**Trapping threshold of an atom striking a surface atom in an adsorption well**

**Statement**

An atom of mass m falls with incident energy E into an adsorption well of depth Q and strikes a surface atom of mass M head-on. Let μ = m/M, with μ < 1.

(a) Free surface atom at rest: the incident atom is trapped at the first bounce if

E < E_free = 4μQ/(1 − μ)².

As μ → 1, E_free grows without bound.

(b) Surface atom of equal mass, bound to the lattice by a damped spring with damping ratio ζ, where 0 < ζ < 1: the incident atom is trapped if

E < E_bound = Q [exp(2πζ/√(1 − ζ²)) − 1].

This threshold is finite. The divergence in (a) therefore does not prove unit sticking on a bound lattice.

**Premises and conventions**

Motion is classical and along the surface normal, with the outward direction positive. The potential energy is zero outside the well and −Q on its flat floor. The well is fixed to the solid, and its outer edge lies beyond the reach of the struck atom. Collisions are hard, elastic and instantaneous. The lattice is initially at rest. "Trapped at the first bounce" means that the atom cannot pass the edge on its first outward flight.

**The setting: H atoms on Cu**

The model has two kinds of site. At a bare site the incoming H strikes a Cu atom. At an occupied site it strikes an H atom already bound to the Cu, so that μ = 1. The hard contact excludes formation of H₂ by premise. Both sites are given an assumed well depth Q = 2.0 eV, and the bound H has an assumed damping ratio ζ = 0.05. The incident energy is 1.0 eV. The numerical results belong to this model.

**Wrong attempt (its conclusion is false)**

Question: does an H atom of 1.0 eV stick at an occupied site?

1. The incident atom reaches the floor of the well with kinetic energy E + Q.
2. For a free target, the trapping threshold is 4μQ/(1 − μ)².
3. Both atoms are H, so μ = 1 and the threshold is infinite.
4. Hence an atom of any incident energy stays on the bound lattice, and the sticking probability is 1.

Wrong answer: the atom sticks, as would an H atom of any other energy.

**The symptom**

Follow the energy after the hit. With equal masses the incident atom stops at the point of contact, and the struck atom carries the whole kinetic energy E + Q into the solid. A free target would keep going. A target on an underdamped spring turns round and comes back to the place where the incident atom is standing. A second hit must follow, and the attempt has no place for it.

The limit ζ → 0 makes the contradiction plain. The spring then returns the full energy E + Q, the second hit hands it to the incident atom, and that atom leaves with energy E. The sticking probability is then 0 for every E > 0, where the attempt claims 1.

**The faulty line**

Line 4 is at fault. Lines 1 to 3 show that the incident atom has total energy −Q immediately after the first hit on a free atom. Line 4 carries this over to a bound atom and treats it as the final state, although the spring can return the energy.

**Mended derivation**

*First hit.* Let u be the speed on the floor of the well, so that mu²/2 = E + Q. The incident velocity is −u. Conservation of momentum and kinetic energy gives, after the hit,

incident atom: +u(1 − μ)/(1 + μ)
struck atom: −2μu/(1 + μ).

*Free target.* The incident atom retains the kinetic energy (E + Q)[(1 − μ)/(1 + μ)]². It fails to pass the edge if this is less than Q:

E < Q [(1 + μ)²/(1 − μ)² − 1] = 4μQ/(1 − μ)².

This proves (a).

*Bound target of equal mass.* Put μ = 1 in the velocities. The incident atom stops, and since the floor is flat, no force moves it. The struck atom starts from its rest position x = 0 with velocity −u and obeys

x″ + 2ζω₀x′ + ω₀²x = 0,

where ω₀ is its undamped angular frequency. With ω_d = ω₀√(1 − ζ²), the solution is

x(t) = −(u/ω_d) exp(−ζω₀t) sin(ω_d t).

It first returns to x = 0 at t = π/ω_d. Its velocity there is +ru, with

r = exp(−πζ/√(1 − ζ²)).

The second hit exchanges the velocities again. The incident atom moves outward at speed ru, while the struck atom is left at rest at x = 0, where its spring exerts no force. The incident atom now has kinetic energy r²(E + Q), and it is trapped if

r²(E + Q) < Q, or E < Q(1/r² − 1).

Inserting r gives (b). An atom turned back at the edge strikes the resting target with speed ru, and the next cycle reduces its speed by another factor r. It therefore remains trapped in this model.

*Bare Cu site.* Here the spring leaves threshold (a) unchanged if μ < 1/3. The damped oscillator never gains energy, so the speed of the struck atom never exceeds 2μu/(1 + μ). The incident atom moves outward at u(1 − μ)/(1 + μ), which is greater when 2μ < 1 − μ. The struck atom cannot catch it before it reaches the edge. With masses of 1.008 amu for H and 63.546 amu for Cu, μ = 0.0159, which meets this condition.

**Size of the error for H on Cu**

| Site | Threshold, free target | Threshold, bound target |
|---|---|---|
| Bare Cu, H strikes Cu | 0.131 eV | 0.131 eV |
| Occupied, H strikes H | infinite | 0.739 eV |

At the occupied site, the incident energy of 1.0 eV lies above the bound threshold. The second hit leaves the H atom with 2.19 eV of kinetic energy on the floor of the well. After climbing out, it departs with 0.190 eV. The correct sticking probability is 0 and the attempt gives 1, the largest error a probability can have.

The damping ratio ζ is varied at a fixed well depth of 2.0 eV, and the curve shows the trapping threshold E_bound at an occupied site. The threshold rises from zero and reaches the incident energy of 1.0 eV only at ζ = 0.0644. The assumed ζ = 0.05 lies below this crossing, so the atom escapes.

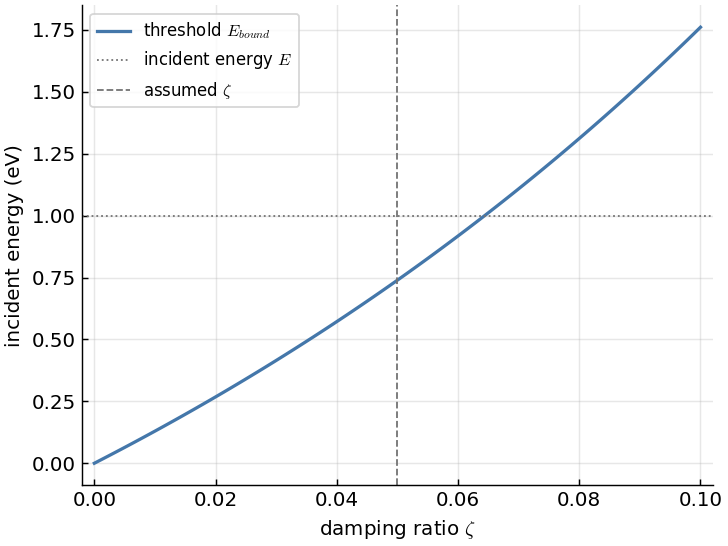

For a beam whose incident energies are spread evenly from 0 to 2.0 eV, the trapped share at occupied sites is E_bound divided by the upper energy, or 0.370. The attempt again gives 1, too large by a factor of 2.71.

At the bare site, the free-target threshold for trapping at the first bounce also holds for the bound target, because μ < 1/3 and the struck atom cannot catch the incident atom before it reaches the edge.